Invariant occupation matrix for non-orthogonal DFT+U projectors

DFT+U adds to a density-functional energy a term E_U that depends on how a few localized functions on each chosen atom, called a site, are occupied. When these functions overlap one another, the word "occupation" needs a definition. We construct one that is unchanged when the functions of a site are recombined, and prove that its values lie between 0 and 1. We then show that the Mulliken definition, which shares out the total charge among the sites, loses these bounds when the sites overlap.

1. Premises and notation

Premise 1: the electrons. Spins are collinear, so each spin direction is treated separately and its label is dropped. The electrons of one spin are described by the density operator

ρ = Σ_k f_k |ψ_k⟩⟨ψ_k|,   0 ≤ f_k ≤ 1,   (1)

where the orbitals ψ_k are orthonormal and the f_k are their occupation numbers. For any function x we have ⟨x|ρ|x⟩ = Σ_k f_k |⟨ψ_k|x⟩|². No term of this sum is negative. Also, no f_k exceeds 1, and Bessel's inequality gives Σ_k |⟨ψ_k|x⟩|² ≤ ⟨x|x⟩. Hence

0 ≤ ⟨x|ρ|x⟩ ≤ ⟨x|x⟩.   (2)

This is the Pauli principle in the form we need: a normalized function holds between zero and one electron of a given spin.

Premise 2: the site. A site carries L fixed, linearly independent functions φ₁, …, φ_L. They need be neither normalized nor orthogonal. The set of all their linear combinations is the site space.

Premise 3: the energy. If the site space is described by orthonormal functions e₁, …, e_L, the correction for one site and one spin is defined as

E_U = (U/2) tr(n₀ − n₀²),   (n₀)_ij = ⟨e_i|ρ|e_j⟩.   (3)

The parameter U is a positive constant that belongs to the site and is kept fixed when the site functions are recombined. The total correction is the sum over sites and spins.

We write tr for the trace of a matrix, Tr for the trace of an operator, and † for the conjugate transpose. Both traces are cyclic: a factor may be moved from the front of a product to its end.

It is convenient to collect the site functions in a row, Φ = (|φ₁⟩, …, |φ_L⟩). For a column c of L numbers, Φc is then the function Σ_i c_i |φ_i⟩. For a function x, Φ†|x⟩ is the column of the L numbers ⟨φ_i|x⟩. Two L × L matrices contain all the information we need:

O = Φ†Φ,   O_ij = ⟨φ_i|φ_j⟩,   (4)

R = Φ†ρΦ,   R_ij = ⟨φ_i|ρ|φ_j⟩.   (5)

O is the on-site overlap matrix, and we call R the raw matrix. Both are Hermitian. The number c†Oc is the squared norm of Φc, and by linear independence it is positive for every nonzero c. So O is positive definite. It has an inverse O⁻¹ and a Hermitian inverse square root O^(−1/2).

2. Why the raw matrix is not an occupation matrix

Suppose that R were inserted in Eq. (3) in place of n₀. Doubling all the site functions would multiply R by 4 and change the energy, although neither the electrons nor the site space had changed.

Normalizing the functions does not remove the defect. Take two normalized functions with a real overlap o, where 0 < o < 1, and put one electron in their normalized sum

u = (φ₁ + φ₂)/√(2(1 + o)).   (6)

Then ⟨φ₁|u⟩ = ⟨φ₂|u⟩ = √((1 + o)/2), so all four entries of R equal (1 + o)/2. The eigenvalues of R are 1 + o and 0. One electron is counted as 1 + o electrons, and Eq. (3) would return the negative energy −(U/2) o(1 + o). The part that the two functions have in common has been counted twice.

3. The projector onto the site space

To count each part once, we split an arbitrary function x into a piece Φc inside the site space and a remainder orthogonal to that space. The remainder must have zero overlap with every site function:

Φ†(|x⟩ − Φc) = 0.

By Eq. (4) this reads Oc = Φ†|x⟩, so c = O⁻¹Φ†|x⟩. The piece inside the site space is therefore P|x⟩, with

P = Φ O⁻¹ Φ† = Σ_ij |φ_i⟩ (O⁻¹)_ij ⟨φ_j|.   (7)

Three properties follow directly. First, P is Hermitian, because O⁻¹ is:

P† = Φ (O⁻¹)† Φ† = P.   (8)

Second, P is idempotent, meaning that applying it twice is the same as applying it once:

P² = Φ O⁻¹ (Φ†Φ) O⁻¹ Φ† = Φ O⁻¹ O O⁻¹ Φ† = P.   (9)

Third, P leaves the site functions unchanged, since PΦ = Φ O⁻¹ O = Φ, and it gives zero on any function orthogonal to all of them. P is thus the orthogonal projector onto the site space. Its construction uses the overlaps within the site and no information about neighboring atoms.

4. The energy and the occupation matrix

Premise 3 calls for orthonormal functions. The row e = Φ O^(−1/2) supplies them, because

e†e = O^(−1/2) O O^(−1/2) = 1.

The same row gives ee† = Φ O⁻¹ Φ† = P. The matrix in Eq. (3) is

n₀ = e†ρe = O^(−1/2) R O^(−1/2).   (10)

Now consider the operator PρP, the density operator restricted to the site space. It equals e(e†ρe)e† = e n₀ e†. Since e†e = 1, its square is e n₀² e†. Moving e from the front to the end of each product gives Tr[PρP] = tr n₀ and Tr[(PρP)²] = tr n₀². Equation (3) becomes

E_U = (U/2) Tr[PρP − (PρP)²].   (11)

This form needs no assumption beyond the three premises. To evaluate it without forming a matrix square root, let PρP act on a function Φc of the site space:

PρP Φc = PρΦc = Φ O⁻¹ (Φ†ρΦ) c = Φ (O⁻¹R) c.

On the coefficients c, the operator acts as the matrix

n = O⁻¹R.   (12)

This is the occupation matrix for non-orthogonal functions. Comparison with Eq. (10) shows that

n = O^(−1/2) n₀ O^(1/2).   (13)

Matrices related in this way are called similar. They have the same eigenvalues, and their powers have the same traces. Therefore

E_U = (U/2) [tr(O⁻¹R) − tr(O⁻¹R O⁻¹R)].   (14)

The matrix n need not be Hermitian, because O⁻¹ and R need not commute. The quadratic term must therefore be evaluated as Σ_ij n_ij n_ji, and cannot in general be replaced by Σ_ij |n_ij|².

Equation (12) can also be read in terms of dual functions. The on-site duals are the entries of the row ΦO⁻¹. They satisfy (ΦO⁻¹)†Φ = 1, so each dual has unit overlap with its own partner and zero overlap with the other site functions. Then n = (ΦO⁻¹)†ρΦ is the matrix of ρ with a dual on the left and an original function on the right. These duals are combinations of the site's own functions and lie inside the site space.

Return to the example of Section 2. Both columns of R are proportional to the column (1, 1), which is an eigenvector of O with eigenvalue 1 + o. Multiplying by O⁻¹ divides R by 1 + o, so all four entries of n equal 1/2. Its eigenvalues are 1 and 0, and E_U = 0. The electron is now counted once.

5. Invariance under mixing within the site

Replace the site functions by new ones, Φ′ = ΦM, where M is any invertible L × L matrix. M need not be unitary: it may rescale the functions, rotate them, orthogonalize them or make them overlap more strongly. From Eqs. (4) and (5),

O′ = M†OM,   R′ = M†RM.   (15)

The inverse of a product is the product of the inverses in reverse order, so O′⁻¹ = M⁻¹ O⁻¹ (M†)⁻¹. Inserting this in Eq. (7) gives

P′ = ΦM M⁻¹ O⁻¹ (M†)⁻¹ M†Φ† = Φ O⁻¹ Φ† = P.   (16)

The projector is unchanged. Equation (11) contains the site functions through P alone, so E_U is unchanged as well. For the occupation matrix,

n′ = M⁻¹ O⁻¹ (M†)⁻¹ M†RM = M⁻¹ n M.   (17)

The entries of n change, but n′ is similar to n. The eigenvalues, the site charge tr n and the energy are the same for every choice of M. For the raw matrix this argument fails, because M†RM is a similarity transformation of the form (17) when M† = M⁻¹, that is, when M is unitary, and not for a general M.

The invariance concerns changes that preserve the site space. Adding a function, or changing a radial shape so that the function leaves the original space, produces a different P and is not covered by Eq. (16).

6. Bounds on the occupations, the energy and the potential

By Eq. (13), n has the eigenvalues of the Hermitian matrix n₀, so it has L real eigenvalues λ. Multiplying nc = λc by O turns this into the generalized eigenvalue problem

Rc = λ Oc.   (18)

Multiply from the left by c† and write x = Φc for the corresponding function. Then c†Rc = ⟨x|ρ|x⟩ and c†Oc = ⟨x|x⟩, so

λ = ⟨x|ρ|x⟩/⟨x|x⟩.

Each eigenvalue is the occupation of one normalized function. Inequality (2) applies to it and gives

0 ≤ λ ≤ 1.   (19)

The decisive point is that the same function x stands on both sides of ρ. In terms of the eigenvalues, Eq. (14) reads

E_U = (U/2) Σ_i λ_i(1 − λ_i).   (20)

On the interval from 0 to 1, the product λ(1 − λ) is zero at both ends and has its maximum, 1/4, at λ = 1/2. For one site and one spin it follows that

0 ≤ E_U ≤ UL/8.   (21)

The correction is a penalty on fractional occupation. It vanishes when every eigenvalue is 0 or 1 and is positive otherwise.

The potential V_U that enters the Kohn–Sham equations is defined by δE_U = Tr[V_U δρ] for a small change δρ at fixed site functions. Varying Eq. (11), and using P² = P and the cyclic property, gives δE_U = (U/2) Tr[P δρ − 2 PρP δρ]. Hence

V_U = U (P/2 − PρP) = U Φ (O⁻¹/2 − O⁻¹R O⁻¹) Φ†.   (22)

This operator is Hermitian and, by Eq. (16), invariant under mixing within the site. On an eigenfunction of occupation λ it takes the value U(1/2 − λ). It lowers functions that are more than half filled and raises those that are less than half filled. By Eq. (19), its eigenvalues lie between −U/2 and U/2.

7. Mulliken duals and charge conservation

Now let two sites, A and B, overlap each other.

Premise 4: the pair of sites. The functions of both sites, collected in the row X = (Φ_A, Φ_B), are real and linearly independent. The occupied orbitals are real combinations of them.

The full overlap matrix S = X†X is then positive definite. Its diagonal blocks are the on-site matrices O_A and O_B, and its off-diagonal blocks are T = Φ_A†Φ_B and T†. Expanding each occupied orbital in X gives

ρ = X D X†,   (23)

where D is a symmetric matrix of coefficients. The number of electrons of this spin is Tr ρ = tr(DS).

The Mulliken duals are built with the full overlap matrix instead of the on-site one. They form the row

Y = X S⁻¹,   with Y†X = 1.   (24)

Split this row as Y = (Y_A, Y_B). Equation (24) says that Y_A†Φ_A = 1 and Y_A†Φ_B = 0. A dual of site A must be orthogonal to every function of site B. When T is nonzero, the duals meet this demand by including functions of site B.

The Mulliken occupation matrix of site A is

m_A = Y_A† ρ Φ_A,   (25)

and m_B is defined likewise. Since Y†ρX = (Y†X) D (X†X) = DS, these two matrices are the diagonal blocks of DS. Adding their traces gives

tr m_A + tr m_B = tr(DS) = Tr ρ.   (26)

The Mulliken site charges add up to the number of electrons for every ρ allowed by Premise 4.

Mixing within the sites replaces X by XK, where K is invertible and block diagonal. Then S becomes K†SK and D becomes K⁻¹D(K†)⁻¹, so DS becomes K⁻¹(DS)K. Each diagonal block undergoes a similarity transformation. The Mulliken eigenvalues are therefore invariant too, and invariance does not distinguish the two definitions.

The difference lies in the operator that replaces P. For site A it is

Q_A = Φ_A Y_A†,   with tr m_A = Tr[Q_A ρ].   (27)

Equation (24) gives Q_A Φ_A = Φ_A, Q_A Φ_B = 0 and Q_A² = Q_A. Thus Q_A is idempotent, keeps the A part of an expansion and discards the B part. If Q_A were Hermitian, we would have

T = (Q_A Φ_A)†Φ_B = Φ_A† Q_A Φ_B = 0.

So for overlapping sites Q_A is not Hermitian: it is an oblique projector. In Eq. (25), the functions on the left of ρ and those on its right then span different spaces, and the argument that led to Eq. (19) does not apply.

8. The Mulliken bounds fail whenever the sites overlap

An explicit state shows that the bounds are lost. If T is nonzero, there are normalized functions u in the space of A and w in the space of B with a nonzero overlap s = ⟨u|w⟩. Choose the sign of w so that s is positive. Linear independence and the Cauchy–Schwarz inequality give s < 1. Put one electron in the normalized orbital

ψ = (u + ηw)/√N,   N = 1 + 2ηs + η²,   (28)

where η is a real mixing coefficient. The operator ρ = |ψ⟩⟨ψ| satisfies Premise 1 for every η.

For this ρ, the matrix m_A is the column Y_A†|ψ⟩ times the row ⟨ψ|Φ_A. A matrix of this form has one eigenvalue equal to its trace, and its other eigenvalues are zero. Call that eigenvalue q_A. By Eq. (27) it equals ⟨ψ|Q_A|ψ⟩. Using Q_A ψ = u/√N, and in the same way Q_B ψ = ηw/√N, we find

q_A = (1 + ηs)/N,   q_B = η(η + s)/N.   (29)

The two add up to 1, as Eq. (26) requires. But for −s < η < 0 the factors η and η + s have opposite signs, so

q_B < 0   and   q_A = 1 − q_B > 1.   (30)

An arbitrarily small admixture of w with negative sign puts both occupations out of bounds. Replacing each Mulliken matrix by its Hermitian part does not restore the bounds. That replacement preserves the trace, and a Hermitian matrix with the negative trace q_B has a negative eigenvalue.

To find the largest violation in this family of states, write Eq. (29) as q_A = 1/2 + (1 − η²)/(2N) and differentiate:

dq_A/dη = −(sη² + 2η + s)/N².

The derivative changes from positive to negative at

η* = −s/(1 + r),   r = √(1 − s²).   (31)

At this point 1 − η*² = 2r/(1 + r) and N = 2r²/(1 + r). Their ratio is 1/r, so

q_A = 1/2 + 1/(2r),   q_B = 1/2 − 1/(2r).   (32)

Both grow without limit in magnitude as s approaches 1. If the Mulliken matrix is used in Eq. (3), each site contributes

(U/2) q(1 − q) = (U/2) [1/4 − 1/(4r²)] = −U s²/(8(1 − s²)).   (33)

This is negative, so the term that was defined as a penalty now lowers the energy of the state.

9. The orthogonal projectors do not conserve the total charge

Apply the projectors P_A and P_B of Eq. (7) to the same state. The matrix n of each site is again a column times a row, with one eigenvalue λ = ⟨ψ|P|ψ⟩ and all others zero. Define

g_A = ⟨w|P_A|w⟩,   g_B = ⟨u|P_B|u⟩.

Each is the squared norm of the projection of a normalized function and lies between 0 and 1. Since P_A u = u and P_A is Hermitian, ⟨u|P_A|w⟩ = s, and likewise ⟨u|P_B|w⟩ = s. Expanding ⟨ψ|P|ψ⟩ gives

λ_A = (1 + 2ηs + η²g_A)/N,   λ_B = (g_B + 2ηs + η²)/N.   (34)

Both obey Eq. (19), but their sum need not be 1. At η = 0 the electron lies entirely in the space of A, and yet λ_A + λ_B = 1 + g_B. Because s is the overlap of P_B u with the normalized function w, the Cauchy–Schwarz inequality gives g_B ≥ s² > 0. Part of the electron is counted on both sites. The factor O⁻¹ removes double counting within a site and leaves the double counting between sites.

If T = 0, then S is block diagonal, the Mulliken duals coincide with the on-site duals, and Q_A = P_A. In that case the bounds and the charge sum hold together. If T is nonzero, the orthogonal projectors keep the bounds for every state and lose the charge sum for some, while the Mulliken duals keep the charge sum for every state and lose the bounds for some.

10. Numerical illustration: a short Cr–Cr bond

Consider a model Cr₂ dimer. We assume a bond length d = 1.7 Å and U = 4 eV. Each atom carries two d_xz functions, a compact one and a diffuse one, with assumed Gaussian exponents a₁ = 4 Å⁻² and a₂ = 1 Å⁻². The orbitals are prescribed by Eq. (28). All results below belong to this model.

Place atom A at the origin and atom B at z = d. The normalized functions on A are

φ_i = 4a_i (2a_i/π)^(3/4) xz exp[−a_i(x² + y² + z²)].

The functions on B are their mirror images, obtained by replacing z with d − z. Each overlap is a product of three one-dimensional Gaussian integrals. With p = a_i + a_j and μ = a_i a_j/p, the x integral is √(π/p)/(2p) and the y integral is √(π/p). Within one atom, the z integral equals the x integral. Between the atoms, completing the square around z = a_j d/p gives the same value multiplied by (2μd² − 1) exp(−μd²). Including the normalization factors,

O_ij = [2√(a_i a_j)/(a_i + a_j)]^(7/2),

T_ij = O_ij (2μd² − 1) exp(−μd²).   (35)

The on-site overlap is o = O₁₂ = 0.458. The overlaps between the atoms are T₁₁ = 0.0326, T₁₂ = T₂₁ = 0.164 and T₂₂ = 0.446.

Take u from Eq. (6), so that u = Φ_A c with c₁ = c₂ = 1/√(2(1 + o)), and let w be its mirror image. Mirror symmetry makes g_A and g_B equal to a common value g, and

s = c†Tc = 0.277,   g = (Tc)†O⁻¹(Tc) = 0.131.

We first check the invariance. Put a spin-up electron in the orbital (28) with η = 0.3. Its overlaps with the functions of A form the column b = (Oc + ηTc)/√N, and R = bb†. We describe the same site space in three ways and transform O and R by Eq. (15). The first set is the original pair. The second is φ₁ together with u. The third is the orthonormal pair formed by u and v = (φ₁ − φ₂)/√(2(1 − o)). The energies in the table are for site A and spin up, with R or n inserted in Eq. (3).

Site functions | tr R | Energy from R (eV) | tr n | Energy from n (eV)
φ₁, φ₂ | 1.364 | -0.992 | 0.938 | 0.117
φ₁, u | 1.562 | -1.757 | 0.938 | 0.117
u, v | 0.938 | 0.117 | 0.938 | 0.117

All three sets consist of normalized functions. Even so, the raw matrix counts more than one electron in the first two sets, and its energy changes sign between the second set and the third. The matrix n = O⁻¹R gives the same charge and energy in all three.

Now add a spin-down electron in the mirror-image orbital (w + ηu)/√N. The value η = 1 describes an unpolarized bonding pair and η = −1 an unpolarized antibonding pair. At η = 0 the two spins sit in the functions of opposite atoms, an antiferromagnetic arrangement. By symmetry the two spins contribute equally, so the sums over both sites and both spins are

E_P = U [λ_A(1 − λ_A) + λ_B(1 − λ_B)]

for the orthogonal projectors, and

E_M = U [q_A(1 − q_A) + q_B(1 − q_B)]

for the Mulliken duals. The next table lists the spin-up occupations from Eqs. (29) and (34), and these two energies. Its fourth row is the point η* of Eq. (31).

η | λ_A | λ_B | q_A | q_B | E_P (eV) | E_M (eV)
1 | 0.660 | 0.660 | 0.500 | 0.500 | 1.796 | 2.000
0.3 | 0.938 | 0.308 | 0.862 | 0.138 | 1.086 | 0.950
0 | 1 | 0.131 | 1 | 0 | 0.454 | 0
-0.141 | 0.982 | 0.077 | 1.020 | -0.020 | 0.356 | -0.166
−1 | 0.399 | 0.399 | 0.500 | 0.500 | 1.918 | 2.000

The Mulliken occupations add up to 1 in every row. The projector occupations do not: their sum is 1.319 for the bonding orbital and 0.798 for the antibonding orbital. They do, however, stay between 0 and 1, and E_P is positive in every row.

The spin-up occupations from Eqs. (29) and (34) are plotted for all η from −1 to 1, at the fixed values s = 0.277 and g = 0.131 of the model dimer. The projector occupations λ_A and λ_B never leave the interval from 0 to 1, and λ_A touches the upper bound at η = 0. The Mulliken occupations q_A and q_B lie outside this interval for −s < η < 0, with the largest violation at η*.

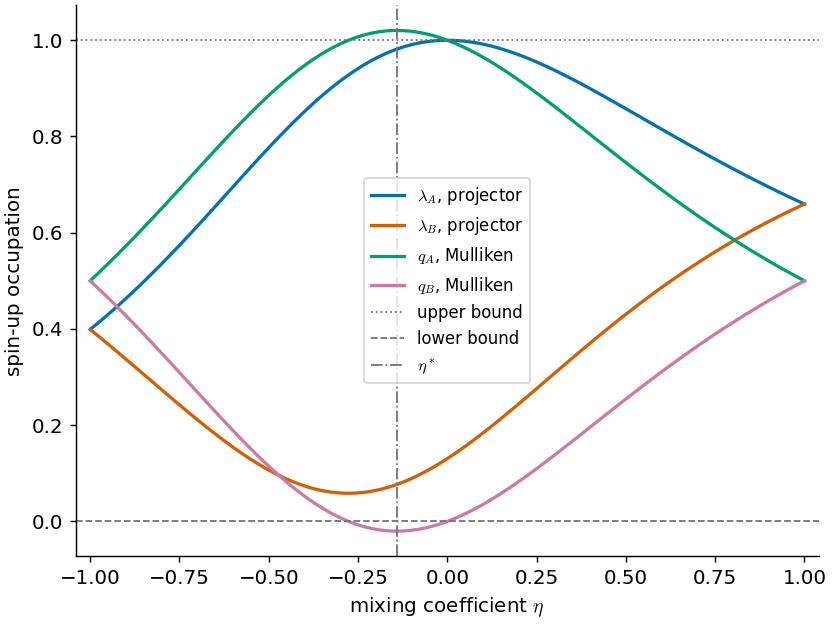

At η*, the Mulliken definition assigns 1.020 spin-up electrons to a single orbital on one chromium atom and -0.020 to the other atom. Its correction, four times the value in Eq. (33), is -0.166 eV. For the same electrons and the same site functions, the invariant occupation matrix gives the occupations 0.982 and 0.077 and a penalty of 0.356 eV.